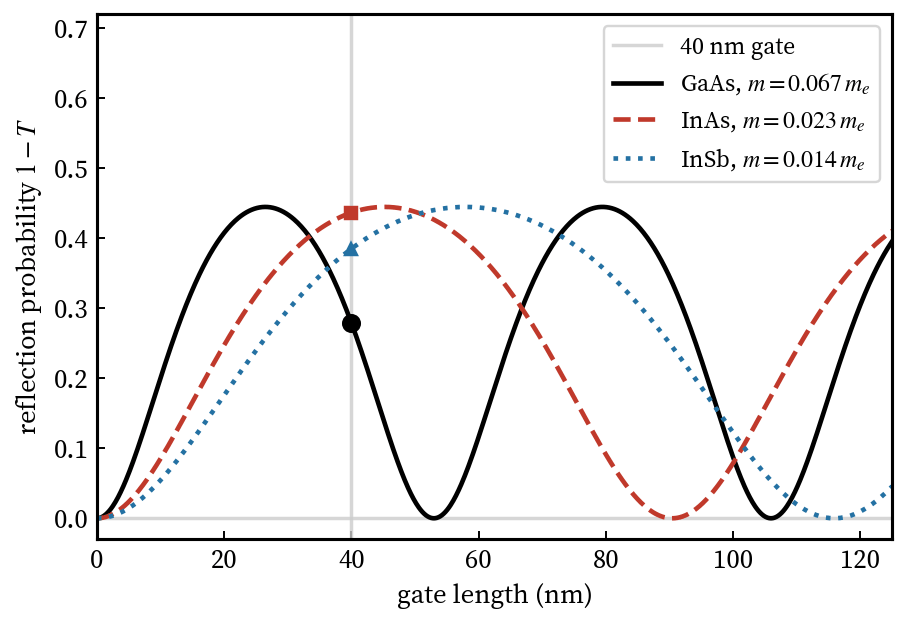

An electron with an energy of 10 meV travels along a wire and passes over a gate that raises the potential by 8 meV. The curves show how often it is turned back, calculated for one electron and a static barrier with sharp edges. A single such edge would reflect about 15 % of the electrons, whichever of the three materials the wire is made of. Yet follow the black curve away from the origin: near 53 nm, with two edges in the electron's path, reflection vanishes.

The reason lies in the wave under the gate. There the electron keeps only 2 meV of kinetic energy, and in GaAs its wavelength $\lambda$ is about 106 nm. A gate of 53 nm holds exactly half of it. Over half a wavelength, any wave of this energy returns to its starting value and its starting slope, both with reversed sign. Value and slope are all that the wave beyond the gate must match. It therefore continues as if the gate had been cut out and the ends joined, apart from an overall sign, which no probability can register. With nothing to mismatch, no reflected wave is needed. The next half wavelength repeats the argument, and the black curve touches zero again.

The effective mass $m$ enters only through the wavelength, $\lambda\propto 1/\sqrt{m}$ at fixed kinetic energy. From GaAs to InAs, half a wavelength grows by $\sqrt{0.067/0.023}\approx1.71$. Multiply the first black return to zero by this factor, and you have the gate length at which the dashed red curve comes down. The same step with $m=0.014\,m_e$ finds the dotted blue minimum.

The maxima obey the same rule. They lie where the gate holds an odd number of quarter wavelengths and the reflections from its two edges reinforce each other. Compare their heights across the three materials: changing the mass stretches the pattern along the length axis and does nothing else. The strength of the reflection is set by the two energies alone.